\section*{What the projection energy leaves out}

A lattice-regularised diffusion Monte Carlo run for an atom with a nonlocal pseudopotential does not project with the Hamiltonian $H$ itself. It projects with a modified Hamiltonian whose moves carry no negative weights. The energy it reports is the lowest eigenvalue of that modified operator, and this is never below the expectation value of $H$ in the projected state. A one-parameter family of modified Hamiltonians, labelled by $\gamma\ge 0$, connects the two energies and gives an upper bound to the ground-state energy of $H$ from two ordinary runs.

\section*{Premises and conventions}

\begin{enumerate}
\item The configurations $x$ form a finite set: electron positions on a finite lattice, including the points reached by the pseudopotential quadrature. Like-spin electrons are listed in a fixed order, and permutation signs are absorbed in the matrix elements.
\item $H$ is a real symmetric matrix with elements $H_{x'x}$. Its lowest eigenvalue is $E_0$.
\item The guiding function $\psi(x)$ is real and nonzero on every configuration.
\end{enumerate}

For $x'\neq x$ define the symmetric quantity
\begin{equation}
w_{x'x}=\psi(x')\,H_{x'x}\,\psi(x).
\label{w}
\end{equation}
A pair $\{x,x'\}$ is \emph{sign-violating} if $w_{x'x}>0$. The set of these pairs is called $S$. All other pairs are \emph{allowed}.

\begin{enumerate}
\setcounter{enumi}{3}
\item The allowed pairs with $H_{x'x}\neq 0$ connect all configurations.
\end{enumerate}

A pair with $H_{x'x}<0$ is sign-violating if $\psi$ has opposite signs at its two ends. A pair with $H_{x'x}>0$ is sign-violating if $\psi$ has the same sign at both ends.

\section*{The family of Hamiltonians}

The sign-flip potential collects the violating elements of each configuration:
\begin{equation}
V_{\mathrm{sf}}(x)=\sum_{x':\{x,x'\}\in S}\frac{\psi(x')H_{x'x}}{\psi(x)}
=\sum_{x':\{x,x'\}\in S}\frac{w_{x'x}}{\psi(x)^2}\ \ge 0 .
\label{vsf}
\end{equation}
The matrix $H^\gamma$ is defined by
\begin{equation}
H^\gamma_{x'x}=\left\{
\begin{array}{ll}
H_{xx}+(1+\gamma)V_{\mathrm{sf}}(x), & x'=x,\\
-\gamma H_{x'x}, & \{x,x'\}\in S,\\
H_{x'x}, & \mbox{allowed pairs.}
\end{array}\right.
\label{hg}
\end{equation}
On a violating pair, $-\gamma H_{x'x}=H_{x'x}-(1+\gamma)H_{x'x}$. The change from $H$ therefore has the factor $1+\gamma$ both on and off the diagonal:
\begin{equation}
H^\gamma=H+(1+\gamma)\,O,\qquad
O_{xx}=V_{\mathrm{sf}}(x),\quad O_{x'x}=-H_{x'x}\ \mbox{on } S,
\label{lin}
\end{equation}
with all other elements of $O$ equal to zero. The family is linear in $\gamma$, and $H^{-1}=H$, where the superscript is the value $\gamma=-1$ and not an inverse.

\section*{The operator $O$ is positive semidefinite}

Write any real vector as $\phi(x)=\psi(x)f(x)$, which is possible because $\psi$ has no zeros. Each pair in $S$ contributes twice to the diagonal part, once from each end, and twice to the off-diagonal part:
\begin{equation}
\langle\phi|O|\phi\rangle
=\sum_{\{x,x'\}\in S}w_{x'x}\left[f(x)^2+f(x')^2-2f(x)f(x')\right]
=\sum_{\{x,x'\}\in S}w_{x'x}\left[f(x)-f(x')\right]^2 .
\label{square}
\end{equation}
Every $w_{x'x}$ in the sum is positive, hence $O\ge 0$. The definition of $V_{\mathrm{sf}}$ also gives
\begin{equation}
(O\psi)(x)=V_{\mathrm{sf}}(x)\psi(x)-\sum_{x':\{x,x'\}\in S}H_{x'x}\psi(x')=0 ,
\label{null}
\end{equation}
so $H^\gamma\psi=H\psi$ for every $\gamma$. The guiding function has the same energy $E_\psi=\langle\psi|H|\psi\rangle/\langle\psi|\psi\rangle$ in all members of the family.

\section*{What a run measures}

Let $E(\gamma)$ be the lowest eigenvalue of $H^\gamma$, so that $E(-1)=E_0$, and let $\phi_\gamma$ be a normalised real eigenvector for it.

For $\gamma\ge 0$, the product $\psi(x')H^\gamma_{x'x}\psi(x)$ with $x'\neq x$ equals $w_{x'x}\le 0$ on allowed pairs and $-\gamma w_{x'x}\le 0$ on violating pairs. Choose a constant $\Lambda$ larger than every diagonal element of $H^\gamma$. The importance-sampled projector
\begin{equation}
G_{x'x}=\psi(x')\left(\Lambda\,\delta_{x'x}-H^\gamma_{x'x}\right)\frac{1}{\psi(x)}
\label{green}
\end{equation}
then has no negative element. Its diagonal is positive, and by premise 4 its nonzero elements connect all configurations. The Perron--Frobenius theorem gives two results:
\begin{itemize}
\item the eigenvalue $E(\gamma)$ is nondegenerate, and the sign of $\phi_\gamma$ can be chosen so that $\psi(x)\phi_\gamma(x)>0$ everywhere;
\item repeated application of $G$ to any nonnegative, nonzero starting distribution converges, up to normalisation, to $\psi(x)\phi_\gamma(x)$.
\end{itemize}
The continuous-time projector $e^{-\tau H^\gamma}=e^{-\tau\Lambda}e^{\tau(\Lambda-H^\gamma)}$ has the same limit as $\tau\to\infty$, since it has the same eigenvectors and its largest eigenvalue belongs to $\phi_\gamma$.

The walkers average the local energy $E_L(x)=(H\psi)(x)/\psi(x)$. With $H\psi=H^\gamma\psi$ and the symmetry of $H^\gamma$,
\begin{equation}
\frac{\sum_x\psi(x)\phi_\gamma(x)E_L(x)}{\sum_x\psi(x)\phi_\gamma(x)}
=\frac{\langle H^\gamma\psi|\phi_\gamma\rangle}{\langle\psi|\phi_\gamma\rangle}=E(\gamma).
\label{mixed}
\end{equation}
The run therefore delivers $E(\gamma)$, although its local energy contains $H$ and not $H^\gamma$.

\section*{Monotonicity and concavity}

Write $\langle A\rangle_\gamma=\langle\phi_\gamma|A|\phi_\gamma\rangle$. Use $\phi_\gamma$ as a trial state for another member $H^{\gamma'}=H^\gamma+(\gamma'-\gamma)O$. The variational principle gives, for all real $\gamma$ and $\gamma'$,
\begin{equation}
E(\gamma')\le E(\gamma)+(\gamma'-\gamma)\,\langle O\rangle_\gamma .
\label{support}
\end{equation}
Thus the straight line on the right touches $E$ at $\gamma$ and lies nowhere below it. Two properties follow.

\emph{Nondecreasing.} For $\gamma'<\gamma$, the last term is at most zero because $\langle O\rangle_\gamma\ge 0$. Hence $E(\gamma')\le E(\gamma)$.

\emph{Concave.} Let $\gamma=\lambda\gamma_1+(1-\lambda)\gamma_2$ with $0\le\lambda\le 1$. Apply (\ref{support}) to $\gamma'=\gamma_1$ and to $\gamma'=\gamma_2$, and add the results with weights $\lambda$ and $1-\lambda$. The linear terms cancel, leaving
\begin{equation}
\lambda E(\gamma_1)+(1-\lambda)E(\gamma_2)\le E(\gamma).
\label{concave}
\end{equation}

The guiding function as a trial state for $H^\gamma$ gives $E(\gamma)\le E_\psi$. For $\gamma\ge 0$, therefore,
\begin{equation}
E_0\le E(0)\le E(\gamma)\le E_\psi .
\label{chain1}
\end{equation}

\section*{The true variational energy}

For $\gamma\ge 0$ the lowest eigenvalue is nondegenerate. It is then a simple root of a characteristic polynomial whose coefficients are polynomials in $\gamma$, and it is differentiable. This includes $\gamma=0$, where the derivative is two-sided because (\ref{lin}) defines the family for negative $\gamma$ as well.

Divide (\ref{support}) by $\gamma'-\gamma$. For $\gamma'>\gamma$ the difference quotient is at most $\langle O\rangle_\gamma$. For $\gamma'<\gamma$ it is at least $\langle O\rangle_\gamma$. Both quotients tend to the same derivative, so
\begin{equation}
\frac{dE}{d\gamma}=\langle O\rangle_\gamma .
\label{hf}
\end{equation}
Now take the expectation value of $H=H^\gamma-(1+\gamma)O$ in $\phi_\gamma$:
\begin{equation}
\langle H\rangle_\gamma=E(\gamma)-(1+\gamma)\frac{dE}{d\gamma}.
\label{true}
\end{equation}
This is the true variational energy of the fixed-node state. Geometrically, it is the tangent at $\gamma$ read off at $\gamma=-1$. Since $\phi_\gamma$ is a normalised trial state for $H$, and since the slope is nonnegative,
\begin{equation}
E_0\le\langle H\rangle_\gamma\le E(\gamma).
\label{chain2}
\end{equation}

\section*{A bound from two runs}

The derivative in (\ref{true}) can be replaced by a finite difference without losing the bound. For $\gamma>0$ define
\begin{equation}
s(\gamma)=\frac{E(\gamma)-E(0)}{\gamma},\qquad
B(\gamma)=E(0)-s(\gamma).
\label{B}
\end{equation}
$B(\gamma)$ is the chord through the points at 0 and $\gamma$, extrapolated to $-1$. Apply (\ref{support}) once from 0 to $\gamma$ and once from $\gamma$ to 0:
\begin{equation}
E(\gamma)\le E(0)+\gamma E'(0),\qquad E(0)\le E(\gamma)-\gamma E'(\gamma).
\label{two}
\end{equation}
Together these say $E'(\gamma)\le s(\gamma)\le E'(0)$. The right-hand inequality gives
\begin{equation}
B(\gamma)\ge E(0)-E'(0)=\langle H\rangle_0\ge E_0 .
\label{lower}
\end{equation}
For the left-hand inequality, substitute $E(0)=E(\gamma)-\gamma s(\gamma)$ in (\ref{B}):
\begin{equation}
B(\gamma)=E(\gamma)-(1+\gamma)s(\gamma)\le E(\gamma)-(1+\gamma)E'(\gamma)=\langle H\rangle_\gamma .
\label{upper}
\end{equation}
Finally, $s(\gamma)\ge 0$ gives $B(\gamma)\le E(0)$. The complete result is
\begin{equation}
E_0\le\langle H\rangle_0\le B(\gamma)\le\min\left[\langle H\rangle_\gamma,\,E(0)\right],\qquad \gamma>0 .
\label{main}
\end{equation}
The bound computed from two projection energies is at least as low as the usual fixed-node energy $E(0)$.

\section*{Choosing $\gamma$}

For $0<\gamma_1<\gamma_2$, concavity gives $E(\gamma_1)\ge(1-\gamma_1/\gamma_2)E(0)+(\gamma_1/\gamma_2)E(\gamma_2)$, which is $s(\gamma_1)\ge s(\gamma_2)$. Hence $B(\gamma_1)\le B(\gamma_2)$: a smaller $\gamma$ never loosens the bound. As $\gamma\to 0$, $s(\gamma)\to E'(0)$ and $B(\gamma)\to\langle H\rangle_0$.

Noise acts in the opposite direction. Write $B=(1+1/\gamma)E(0)-E(\gamma)/\gamma$. If the two runs are independent and each energy has standard error $\sigma$, then
\begin{equation}
\sigma_B=\sigma\sqrt{\left(1+\frac{1}{\gamma}\right)^2+\frac{1}{\gamma^2}} ,
\label{noise}
\end{equation}
which grows as $\gamma$ decreases. The choice of $\gamma$ balances the tightness of the bound against its statistical error.

\section*{Numerical illustration: a silicon-type pseudo-atom}

Consider a model with one p-like valence electron outside a pseudopotential core. The electron moves on a ring of assumed radius $r=1$~\AA, represented by six points at angles $\theta_j=\pi j/3$, $j=0,\dots,5$. The lattice spacing along the ring is $a=\pi r/3$. The Hamiltonian has three parts:
\begin{itemize}
\item the lattice kinetic energy, with hopping $-t$ between neighbours and $2t$ on the diagonal, where $t=\hbar^2/(2m_ea^2)=3.47$~eV;
\item a repulsive nonlocal term $v|s\rangle\langle s|$ of assumed strength $v=6$~eV, where $|s\rangle$ is the normalised uniform function, so that every matrix element equals $q=v/6=1$~eV;
\item a local potential $u\cos\theta_j$ of assumed strength $u=3$~eV.
\end{itemize}
The energies below belong to this model, not to the silicon atom.

With $k=t-q=2.47$~eV, the matrix elements are
\begin{equation}
H_{jj}=2t+q+u\cos\theta_j,\qquad
H_{ij}=\left\{\begin{array}{ll}-k,&\mbox{neighbours},\\ q,&\mbox{other pairs}.\end{array}\right.
\label{ring}
\end{equation}
The guiding function is $\psi_j=2\cos\theta_j$, with values $(2,1,-1,-2,-1,1)$. It has no zero on the lattice.

\emph{Finding the violating pairs.} Two neighbour hops cross a node: $\{1,2\}$ and $\{4,5\}$, each with $w=k>0$. Two pairs of non-neighbours connect points of equal sign: $\{1,5\}$ and $\{2,4\}$, each with $w=q>0$. All other pairs are allowed. Point 0 has an allowed, nonzero element to every other point, so premise 4 holds.

\emph{Sign-flip potential.} Points 1, 2, 4 and 5 each belong to one pair of either kind and have $\psi_j^2=1$. Equation (\ref{vsf}) gives $V_{\mathrm{sf}}=k+q=t$ there, and zero at points 0 and 3. From (\ref{square}), with $\phi_j$ the components of the normalised state $\phi_\gamma$,
\begin{equation}
\frac{dE}{d\gamma}=k\left[(\phi_1+\phi_2)^2+(\phi_4+\phi_5)^2\right]
+q\left[(\phi_1-\phi_5)^2+(\phi_2-\phi_4)^2\right].
\label{slope}
\end{equation}

\emph{Guiding energy.} The function $\cos\theta_j$ is orthogonal to $|s\rangle$, and the sum of $\cos^3\theta_j$ over the ring vanishes. The kinetic term gives $2t(1-\cos(\pi/3))=t$, hence $E_\psi=t$.

Diagonalising the six-by-six matrices gives $E_0=2.0527$~eV and the following energies, all in eV.

\begin{center}
\begin{tabular}{lllll}
$\gamma$ & $E(\gamma)$ & $dE/d\gamma$ & $\langle H\rangle_\gamma$ & $B(\gamma)$\\
\hline
0 & 2.2716 & 0.1152 & 2.1564 & --\\
0.5 & 2.3179 & 0.0745 & 2.2062 & 2.1789\\
1 & 2.3490 & 0.0519 & 2.2453 & 2.1942
\end{tabular}
\end{center}

The fixed-node energy $E(0)$ lies 218.9~meV above $E_0$. The true variational energy $\langle H\rangle_0$ of the same state lies 103.7~meV above it. The two-run bounds lie 126.2~meV above $E_0$ for $\gamma=0.5$ and 141.5~meV for $\gamma=1$. Both satisfy (\ref{main}), and the smaller $\gamma$ gives the tighter bound.

How much of the gap between $E(0)$ and $E_0$ is recovered by extrapolating along a straight line to $\gamma=-1$? The plot shows $E(\gamma)$ for the ring with $r=1$~\AA, $v=6$~eV and $u=3$~eV, together with its tangent at $\gamma=0$ and the chord through the points at 0 and 1. At the left edge the curve reaches $E_0$, while the tangent ends at $\langle H\rangle_0$ and recovers 53\% of the gap, and the chord ends slightly higher, at $B(1)$, and recovers 35\%.

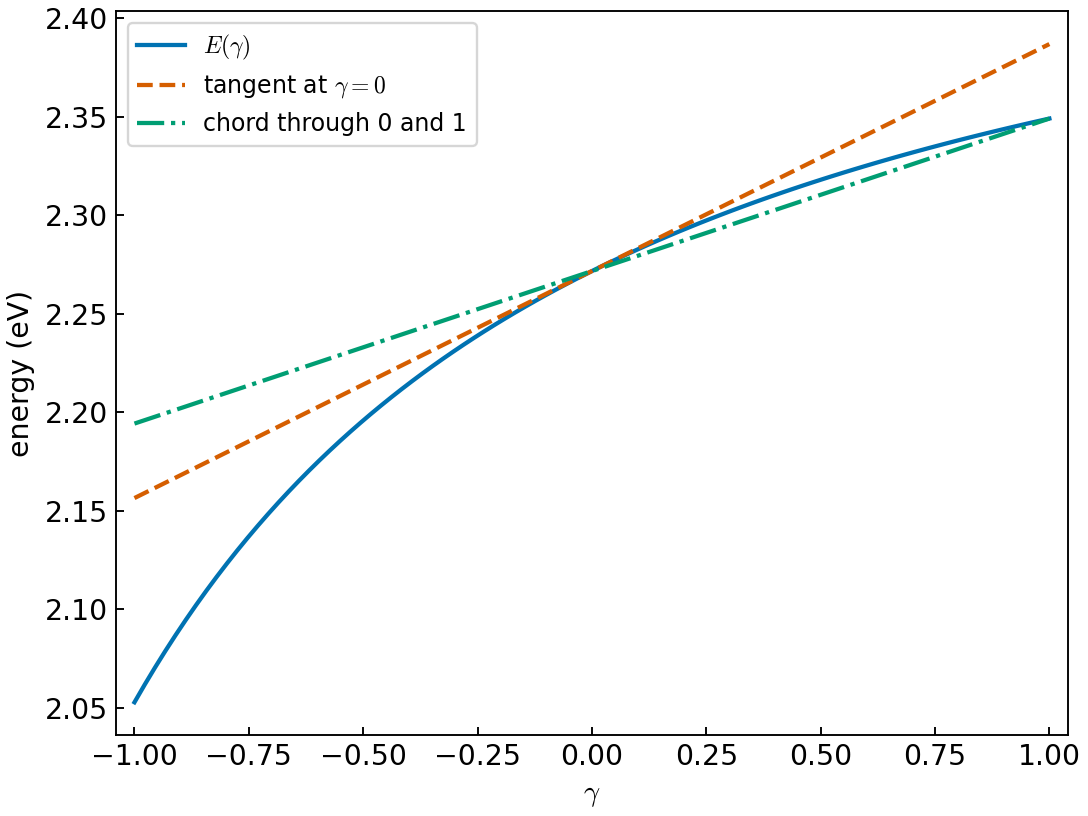

For an assumed standard error of 10~meV in each projection energy, (\ref{noise}) gives $\sigma_B=36.1$~meV at $\gamma=0.5$ and 22.4~meV at $\gamma=1$.